BIAS OF A FITTED PARAMETER CAUSED BY A WRONGLY FIXED MODEL CONSTANT

Problem. A model signal depends on fitted parameters p and on a constant q. The constant is held at q₀ + dq, while its true value is q₀. Find the resulting first-order shift of the weighted least-squares estimate of p. Apply the result to the height of a silicon fin fitted with a wrong native oxide thickness.

PREMISES AND CONVENTIONS

(a) The signal f(p, q) is a real column of N values. The parameter p is a column of M values, M ≤ N, and q is a scalar. Near the true point (p₀, q₀), an interior point of the parameter domain, f is twice continuously differentiable.

(b) J is the N × M matrix of derivatives ∂f/∂p, and K is the column ∂f/∂q. Where no argument is written, both are taken at (p₀, q₀). J has full column rank.

(c) The weight matrix W is symmetric, positive definite and independent of p and q.

(d) The error of the constant is dq = (value used) − (true value), so dq > 0 means that q is fixed too high. The shift of the estimate is likewise (estimate) − (true value).

(e) In steps 1 to 4 the data are free of noise: y = f(p₀, q₀). Noise enters in step 5.

(f) The estimate p*(q) is the local minimiser, joined continuously to p₀, of

S(p, q) = rᵀ W r, with r = f(p, q) − y.

STEP 1. THE NORMAL MATRIX IS INVERTIBLE

Let A = Jᵀ W J. For any column v ≠ 0, full column rank gives Jv ≠ 0. Hence

vᵀ A v = (Jv)ᵀ W (Jv) > 0,

because W is positive definite. So A is positive definite, and A⁻¹ exists.

STEP 2. THE CONDITION FOR A MINIMUM

Write f_a for ∂f/∂p_a. Since y does not depend on p, ∂r/∂p_a = f_a. The symmetry of W makes the two terms of the product rule equal:

∂S/∂p_a = f_aᵀ W r + rᵀ W f_a = 2(f_aᵀ W r).

An interior minimum therefore requires G(p, q) = 0, where

G_a(p, q) = f_aᵀ W r.

At the true point r = 0, so G(p₀, q₀) = 0.

STEP 3. DERIVATIVES OF THE CONDITION

The product rule gives, with double subscripts for second derivatives,

∂G_a/∂p_b = f_abᵀ W r + f_aᵀ W f_b,
∂G_a/∂q = f_aqᵀ W r + f_aᵀ W (∂f/∂q).

At the true point the terms with second derivatives vanish, because each contains r = 0. What remains is

∂G/∂p = Jᵀ W J = A,
∂G/∂q = Jᵀ W K.

STEP 4. THE SHIFT

G is continuously differentiable by premise (a), and ∂G/∂p = A is invertible by step 1. The implicit function theorem then gives, for q near q₀, a unique continuously differentiable branch p*(q) near p₀ with

G(p*(q), q) = 0 and p*(q₀) = p₀.

The matrix ∂G/∂p is half the Hessian of S with respect to p. It equals A at the true point and is continuous, so the Hessian stays positive definite for q close enough to q₀. The branch thus consists of strict local minima and is the estimate of premise (f).

Differentiating G(p*(q), q) = 0 with respect to q at q₀ gives

A (dp*/dq) + Jᵀ W K = 0,

so dp*/dq = −A⁻¹ Jᵀ W K. The definition of the derivative turns this into

p*(q₀ + dq) − p₀ = −(Jᵀ W J)⁻¹ Jᵀ W K dq + o(dq).

This is the required result. The minus sign means that the fitted parameters move so as to offset the signal change K dq that the wrong constant has put into the model.

Two consequences follow by insertion.
• If Jᵀ W K = 0, the first-order shift is zero.
• If K = J c for some column c, then Jᵀ W K = A c and the shift is −c dq, whatever W is.

STEP 5. NOISE AND THE MISFIT

Let the data be y = f(p₀, q₀) + e, where e has zero mean and covariance C, and choose W = C⁻¹. Replace the model by its linear form about the true point. With u = p − p₀,

r = J u + K dq − e.

The condition Jᵀ W r = 0 reads A u = Jᵀ W (e − K dq), hence

u = A⁻¹ Jᵀ W (e − K dq).

Since e has zero mean, the mean of u is −A⁻¹ Jᵀ W K dq, the shift of step 4. The covariance of u is

A⁻¹ Jᵀ W C W J A⁻¹ = A⁻¹ A A⁻¹ = A⁻¹.

It does not contain dq. The standard deviations computed from A⁻¹ therefore carry no trace of the wrong constant.

The misfit is found in the same way. Put z = e − K dq and Π = J A⁻¹ Jᵀ W. Then r = −(1 − Π) z. From the definition of Π,

Πᵀ W Π = W J A⁻¹ A A⁻¹ Jᵀ W = W Π = Πᵀ W,

so the minimum of S is

S_min = zᵀ (W − W Π) z.

In the mean, the terms linear in e drop out. The noise part is the trace of (W − W Π) C. Since W C = 1 and traces are cyclic, it equals

N − tr(A⁻¹ Jᵀ W J) = N − M.

The mean misfit is therefore N − M + X, with

X = dq² [Kᵀ W K − Kᵀ W J A⁻¹ Jᵀ W K].

If K = J c, the bracket is zero: the estimate is shifted by −c dq and the mean misfit does not change.

NUMERICAL ILLUSTRATION: FIN HEIGHT AND NATIVE OXIDE

Model system. Parallel silicon fins of period Λ = 40 nm stand on an oxide half-space. The silicon core of each fin has width w = 10 nm and true height h = 50 nm. A native oxide of true thickness t = 1.5 nm covers the top and both side walls. The fit holds the oxide at 2 nm, so dq = 0.500 nm. The height h is the one fitted parameter, and w and Λ are held at their true values. Assumed refractive indexes, real and the same at all wavelengths used, are n_Si = 3.5 for the core and n_s = 1.45 for both oxides. The surroundings have index 1.

Light falls at normal incidence with its electric field along the fins. This field is continuous across the side walls. In the limit Λ/λ → 0, which the model adopts, it is uniform across a period, so the mean displacement is set by the mean permittivity. The structure then acts as two uniform layers:

cap, thickness t: n₁² = 1 + (n_s² − 1) w/Λ + 2(n_s² − 1) t/Λ,
body, thickness h: n₂² = 1 + (n_Si² − 1) w/Λ + 2(n_s² − 1) t/Λ.

Reflectance. Take the time factor exp(−iωτ), and scale the magnetic field H so that a forward wave in index n has H = nE. Write H = iG̃. Resolving the field in a layer into forward and backward waves links the column (E, G̃) at its top to that at its bottom by the real matrix

L_j = [[cos δ_j, sin δ_j / n_j], [−n_j sin δ_j, cos δ_j]],

with δ₁ = 2π n₁ t/λ and δ₂ = 2π n₂ h/λ. Let T = L₁ L₂, with entries T₁₁, T₁₂, T₂₁, T₂₂. In the substrate there is a forward wave alone. With E = 1 and H = n_s there, the fields at the top are

E = T₁₁ − i n_s T₁₂,
H = n_s T₂₂ + i T₂₁.

The incident and reflected amplitudes are (E + H)/2 and (E − H)/2. Each L_j has determinant 1, so det T = 1 and

|E + H|² − |E − H|² = 4 Re(E H*) = 4 n_s det T = 4 n_s.

The reflectance is therefore

R = 1 − 4 n_s/Q, with Q = (T₁₁ + n_s T₂₂)² + (n_s T₁₂ − T₂₁)².

Derivatives. For a change of either h or t,

∂R = (8 n_s/Q²) [(T₁₁ + n_s T₂₂) ∂(T₁₁ + n_s T₂₂) + (n_s T₁₂ − T₂₁) ∂(n_s T₁₂ − T₂₁)],
∂T = (∂L₁) L₂ + L₁ (∂L₂),
∂L_j = ∂δ_j [[−sin δ_j, cos δ_j / n_j], [−n_j cos δ_j, −sin δ_j]] + ∂n_j [[0, −sin δ_j / n_j²], [−sin δ_j, 0]].

With respect to h, the one nonzero input is ∂δ₂/∂h = 2π n₂/λ. With respect to t, the inputs are

∂n_j/∂t = (n_s² − 1)/(Λ n_j),
∂δ₁/∂t = (2π/λ)(n₁ + t ∂n₁/∂t),
∂δ₂/∂t = (2π/λ) h ∂n₂/∂t.

The data are reflectances at three wavelengths with independent noise of assumed standard deviation σ, so W is diagonal with entries 1/σ². At the true point, with J = ∂R/∂h and K = ∂R/∂t:

λ = 1200 nm: σ = 0.0002, R = 0.08371, J = 0.00172 nm⁻¹, K = 0.00255 nm⁻¹
λ = 1400 nm: σ = 0.0003, R = 0.07183, J = 0.00136 nm⁻¹, K = 0.00199 nm⁻¹
λ = 1600 nm: σ = 0.0004, R = 0.06363, J = 0.00110 nm⁻¹, K = 0.00158 nm⁻¹

The weighted sums are

Jᵀ W J = Σ J²/σ² = 101.7 nm⁻²,
Jᵀ W K = Σ J K/σ² = 150.1 nm⁻².

The first-order shift of the height is

−(Jᵀ W K / Jᵀ W J) dq = −(1.48) × (0.500 nm) = −0.738 nm.

The oxide is fixed too thick, and the fitted fin comes out too low: 49.26 nm instead of 50 nm.

Check by a full fit. Solving G = 0 for the nonlinear reflectance, with noise-free data and the oxide held at 2 nm, shifts the height by −0.732 nm. The first-order result differs from this by 0.0055 nm.

Noise and misfit. The standard deviation of the height from step 5 is (Jᵀ W J)^(−1/2) = 0.0992 nm. The size of the first-order shift is 7.44 times this value. The wrong oxide adds X = 0.0048 to the mean misfit, whose noise part is N − M = 2. In this model the shift exceeds three standard deviations of the height, while the added misfit is smaller than the noise part.

The minimum of S lies at a lower height when the oxide is held at 2 nm than when it is held at its true thickness of 1.5 nm. The curves show S for noise-free data at the three wavelengths against the trial height h, with w = 10 nm and Λ = 40 nm held fixed, and the vertical line marks the first-order estimate. On the scale of the plot both minima are close to zero, so the depth of the minimum hardly reveals the wrong oxide.

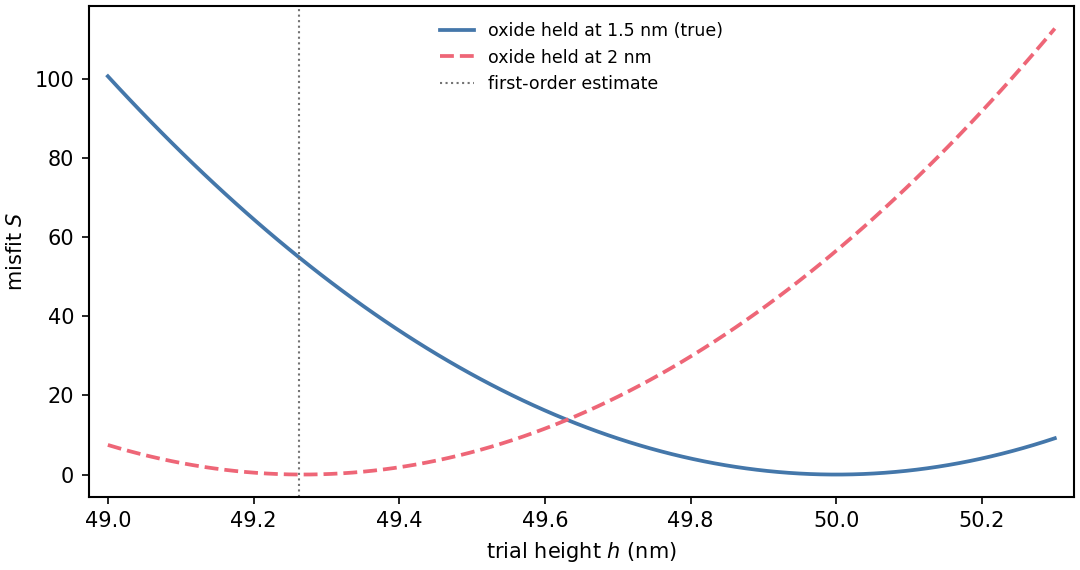

Answer: the estimate shifts by −(Jᵀ W J)⁻¹ Jᵀ W K dq to first order, which for the model fin is −0.738 nm.